Dear colleague,

Two gate-voltage sweeps of your n-channel transistor, one before and one after the X-ray exposure, suffice to separate the added oxide charge from the added interface traps. The shift at midgap gives the oxide charge, the further shift between midgap and threshold gives the traps, and the change of subthreshold swing gives the trap density per energy. Here is the derivation, followed by an example with a 20 nm oxide.

1. Premises and conventions

The elementary charge q is positive, k is Boltzmann's constant and T the temperature. Charges Q and capacitances C are per area. Δ means the value after exposure minus the value before. The gate voltage V is measured from the silicon body. The surface potential ψ is the potential of the silicon surface relative to the neutral bulk, so positive ψ bends the bands downward.

(a) The electrostatics is one-dimensional, with an oxide of thickness t and permittivity ε_ox, and C_ox = ε_ox/t.

(b) The exposure changes neither t, ε_ox, the doping, nor the gate-to-silicon work-function difference. The latter, divided by q, is Φ. The oxide charge stays fixed during a sweep, and both sweeps are taken at the same T.

(c) The drain voltage is the same in both sweeps and so small that silicon and interface traps share one Fermi level E_F. The traps follow the gate voltage in equilibrium.

(d) Added traps in the lower half of the gap are donor-like: neutral when filled, positive when empty. Those in the upper half are acceptor-like: neutral when empty, negative when filled. Their density per area and energy, ΔD, is the same at equal distances above and below midgap. Their occupancy is the Fermi function without a degeneracy factor. The intrinsic level lies at midgap.

(e) The drain current I is the same increasing function of ψ before and after exposure. In the subthreshold range it is I = I₀ exp(qψ/kT), with constant I₀.

(f) Threshold is read at a fixed current, whose surface potential is ψ_th = 2φ_B, with φ_B defined next.

The body is p-type with acceptor density N, fully ionised, and obeys Boltzmann statistics. Its hole density is N = n_i exp(qφ_B/kT), where qφ_B is the depth of E_F below the bulk intrinsic level and n_i is the intrinsic density. Hence

φ_B = (kT/q) ln(N/n_i).

Band bending lowers the surface midgap level by qψ. Measured from that level, the Fermi level is therefore at

μ = q(ψ − φ_B).   (1)

The surface is at midgap when ψ = φ_B.

2. The gate voltage at a given surface potential

Let x run from the gate at 0 to the silicon interface at t, and let F(x) be the field in the direction of increasing x. With oxide charge density ρ(x), Poisson's equation is dF/dx = ρ/ε_ox. Integrating back from the interface gives

F(x) = F(t) − (1/ε_ox) ∫ₓᵗ ρ(y) dy.

The field vanishes deep in the silicon. Gauss's law, applied from just inside the oxide to that depth, gives

ε_ox F(t) = −Q_s − Q_it,

where Q_s is the silicon charge and Q_it the interface-trap charge.

The potential drop from gate to interface is the integral of F over the oxide. In the double integral, a charge at y is counted for every x between 0 and y, so it acquires the weight y:

∫₀ᵗ dx ∫ₓᵗ ρ(y) dy = ∫₀ᵗ y ρ(y) dy.

Define the effective oxide charge

Q_ot = ∫₀ᵗ (y/t) ρ(y) dy.

The oxide drop is then −(Q_s + Q_it + Q_ot)/C_ox. Adding the work-function term and the potential drop in the silicon gives

V(ψ) = Φ + ψ − [Q_s(ψ) + Q_it(ψ) + Q_ot]/C_ox.   (2)

At fixed doping and temperature, Q_s depends on ψ alone. Now subtract the two sweeps at the same ψ. The terms Φ, ψ and Q_s cancel, which leaves

ΔV(ψ) = −[ΔQ_ot + ΔQ_it(ψ)]/C_ox.   (3)

By premise (e), equal currents mean equal surface potentials. The horizontal distance between your two curves at one current is therefore ΔV in equation (3).

3. Why midgap isolates the oxide charge

Let E be the energy measured from the surface midgap level, E_g the band gap and g = E_g/2. The occupancy is f(E) = 1/[1 + exp((E − μ)/kT)]. Premise (d) gives

ΔQ_it = q ∫₋g⁰ ΔD(E) [1 − f(E)] dE − q ∫₀ᵍ ΔD(E) f(E) dE.   (4)

The limits of the first integral are −g and 0. At midgap μ = 0, and then 1 − f(−E) = f(E). Replacing E by −E in the first integral, and using ΔD(−E) = ΔD(E), turns it into the second. The positive and negative contributions cancel at any temperature:

ΔQ_it(φ_B) = 0.

Equation (3) at ψ = φ_B then becomes

ΔV_mg = −ΔQ_ot/C_ox = ΔV_ot.   (5)

Added positive oxide charge moves the midgap voltage to more negative values. The corresponding effective number per area is

ΔN_ot = −C_ox ΔV_mg/q.

It is a net number of elementary charges, weighted by y/t. A charge at the interface counts fully and a charge at the gate does not count.

4. The trap contribution at threshold

At ψ = ψ_th, equation (3) reads

ΔV_th = −ΔQ_ot/C_ox − ΔQ_it(ψ_th)/C_ox.

The first term is ΔV_mg by equation (5). Call the second ΔV_it. Then

ΔV_it = ΔV_th − ΔV_mg.   (6)

This separation requires neutrality of the added traps at midgap, but not a constant density.

To find the size of ΔV_it, take ΔD constant across the gap. The first integral in (4) equals ΔD times g minus the integral of f over the lower half. Therefore

ΔQ_it = q ΔD [g − J],  where J = ∫ f(E) dE from −g to g.

The antiderivative of f is −kT ln[1 + exp((μ − E)/kT)]. Inserting the limits gives

J = kT ln[1 + exp((μ + g)/kT)] − kT ln[1 + exp((μ − g)/kT)].

Taking the factor exp((μ + g)/kT) out of the first logarithm yields

J = g + μ + δ,
δ = kT ln{[1 + exp(−(g + μ)/kT)] / [1 + exp(−(g − μ)/kT)]}.

Thus ΔQ_it = −q ΔD (μ + δ). The term δ comes from the thermal tails of the occupancy at the band edges. It vanishes at midgap; its size at threshold is computed in section 7. Without it, equation (1) gives

ΔQ_it = −q² ΔD (ψ − φ_B),   (7)

and at threshold

ΔV_it = q² ΔD (ψ_th − φ_B)/C_ox.   (8)

For added traps, ΔD is positive. Since ψ_th exceeds φ_B, the traps are then negatively charged at threshold and ΔV_it is positive. It opposes the shift from positive oxide charge, so ΔV_th alone cannot tell you either amount.

5. Trap density from the subthreshold swing

The swing is the gate voltage per decade of current, S = dV/d(log₁₀ I). The exponential current law gives

d(log₁₀ I)/dψ = q/(kT ln 10).

By the chain rule,

S = ln 10 (kT/q) dV/dψ.

Define the silicon capacitance C_s = −dQ_s/dψ and the trap capacitance C_it = −dQ_it/dψ. Differentiating equation (2) gives

S = ln 10 (kT/q) [1 + (C_s + C_it)/C_ox].   (9)

Take both swings at the same current, hence at the same ψ. The unchanged C_s cancels:

ΔS = ln 10 (kT/q) ΔC_it/C_ox.   (10)

In depletion, C_s is the depletion capacitance. It need not be constant for this subtraction. If the two swings are taken at different currents, its variation between the two surface potentials must vanish for equation (10) to follow.

For constant ΔD, differentiate J. Since dμ/dψ = q,

ΔC_it = q² ΔD w,
w = dJ/dμ = sinh(g/kT)/[cosh(g/kT) + cosh(μ/kT)].

The factor w falls as μ moves away from midgap, so between midgap and threshold its smallest value is the one at threshold. Section 7 evaluates it. With w replaced by 1, equation (10) gives

ΔD = C_ox ΔS/(q kT ln 10).   (11)

The units confirm the convention. C_ox ΔS is a charge per area; division by q leaves a number per area, and division by the energy kT leaves a number per area and energy.

Inserting (11) into (8) links the two trap measurements:

ΔV_it = ΔS (ψ_th − φ_B)/[(kT/q) ln 10].   (12)

This is a test you can apply to your data. If ΔD is constant and the premises hold, the trap shift found from equation (6) must match the one found from the swing, apart from the small terms δ and 1 − w.

6. Reaching midgap by a straight line

The midgap current is I_mg = I₀ exp(qφ_B/kT). Suppose you read the voltage V₁ and swing S₁ at a larger subthreshold current I₁, which lies n₁ = log₁₀(I₁/I_mg) decades above it. The surface potential there is

ψ₁ = φ_B + n₁ (kT/q) ln 10.

A straight line on the plot of log₁₀ I against V reaches the midgap current at

V_line = V₁ − n₁ S₁.   (13)

Its offset from the true midgap voltage follows from a depletion model with uniform doping. For a depletion width W, integrating the field gives ψ = qNW²/(2ε_s), with ε_s the silicon permittivity. The charge is Q_s = −qNW, and eliminating W gives

Q_s = −√(2ε_s qNψ),  C_s(ψ) = √[ε_s qN/(2ψ)].

Insert this charge and the linear trap charge (7) into equation (2). In V_line − V_mg the constants cancel, and so do all terms linear in ψ, including the trap term. The square-root term remains:

V_line − V_mg = [C_s(ψ₁)/C_ox] (√ψ₁ − √φ_B)².   (14)

The offset is positive, but it contains neither ΔQ_ot nor ΔD. It is therefore the same in both sweeps and drops out of their difference:

ΔV_mg = ΔV₁ − n₁ ΔS.   (15)

Any traps present before exposure also leave the offset unchanged if their density is constant in energy. Use the same I₁ and the same n₁ for both curves.

7. Numerical illustration

Consider a model n-channel silicon transistor with 20 nm of SiO2 at 300 K. I assume a relative oxide permittivity of 3.9, an acceptor density of 10¹⁷ cm⁻³ and an intrinsic density of 10¹⁰ cm⁻³. For silicon I use the compiled band gap of 1.12 eV at 300 K (Wing 2021) and the compiled static dielectric constant of 11.7 at 300 K (Ioffe Institute).

These inputs give C_ox = 0.173 µF/cm² and φ_B = 0.417 V. Let the reading current lie 3.5 decades above the midgap current, so that ψ₁ = 0.625 V. The readings below are chosen for this example.

Before X-rays: V₁ = 0.48 V, S = 99 mV per decade, V_th = 0.82 V.
After X-rays: V₁ = 0.15 V, S = 119 mV per decade, V_th = 0.56 V.

As a check on the first line, equation (9) without traps gives a swing of 99.3 mV per decade, which agrees with the chosen reading within 1 percent.

First find midgap. Equation (13) places it at 0.134 V before exposure and −0.267 V after. Each value carries the offset (14) of 14.0 mV, which cancels in the difference. By equations (15) and (5),

ΔV_ot = ΔV_mg = −0.400 V,
ΔN_ot = 4.31 × 10¹¹ cm⁻².

The charge is positive and is expressed as its equivalent at the silicon interface.

Next use the threshold voltages. Their shift is ΔV_th = −0.260 V, so equation (6) gives

ΔV_it = 0.140 V.

This corresponds to C_ox ΔV_it/q = 1.51 × 10¹¹ negative elementary charges per cm² on the added traps at threshold. Had you assigned the whole threshold shift to oxide charge, you would have found 2.80 × 10¹¹ cm⁻², less than the midgap result.

Now use the swing. It rises by ΔS = 20 mV per decade, and equation (11) gives

ΔD = 3.62 × 10¹¹ cm⁻² eV⁻¹.

Over the energy qφ_B between midgap and the threshold position of the Fermi level, this density contains 1.51 × 10¹¹ traps per cm². The two trap counts agree within 1 percent, as equation (12) requires for a constant density.

The thermal terms can be checked with the same inputs. At threshold, |δ| is 0.024 percent of μ, and 1 − w is 0.39 percent. Both lie below 1 percent, which justifies equations (7) and (11) for this model from midgap to threshold.

At which surface potential does the shift between the two sweeps reveal the oxide charge alone? The plot shows ΔV from equations (3) and (7) together with its two parts, for the 20 nm oxide at 300 K with φ_B = 0.417 V, ΔV_ot = −0.400 V and ΔD = 3.62 × 10¹¹ cm⁻² eV⁻¹ held fixed. The trap part crosses zero at midgap, where the total meets the oxide part; towards threshold it grows and offsets part of the negative oxide shift.

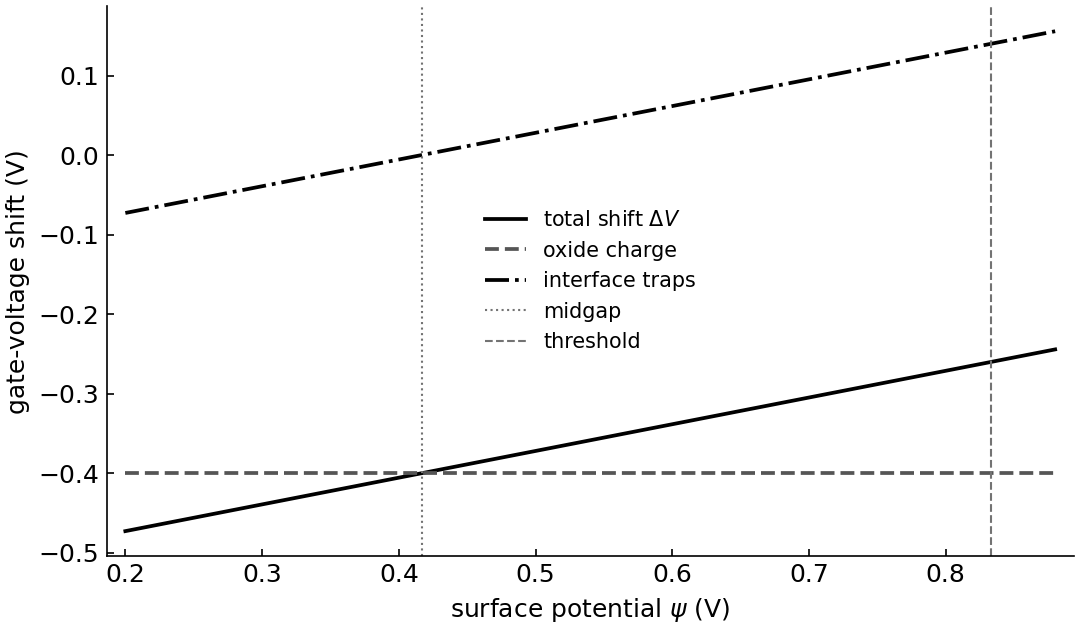

The threshold shift of −0.260 V is thus the sum of two opposing parts: −0.400 V from oxide charge and 0.140 V from interface traps.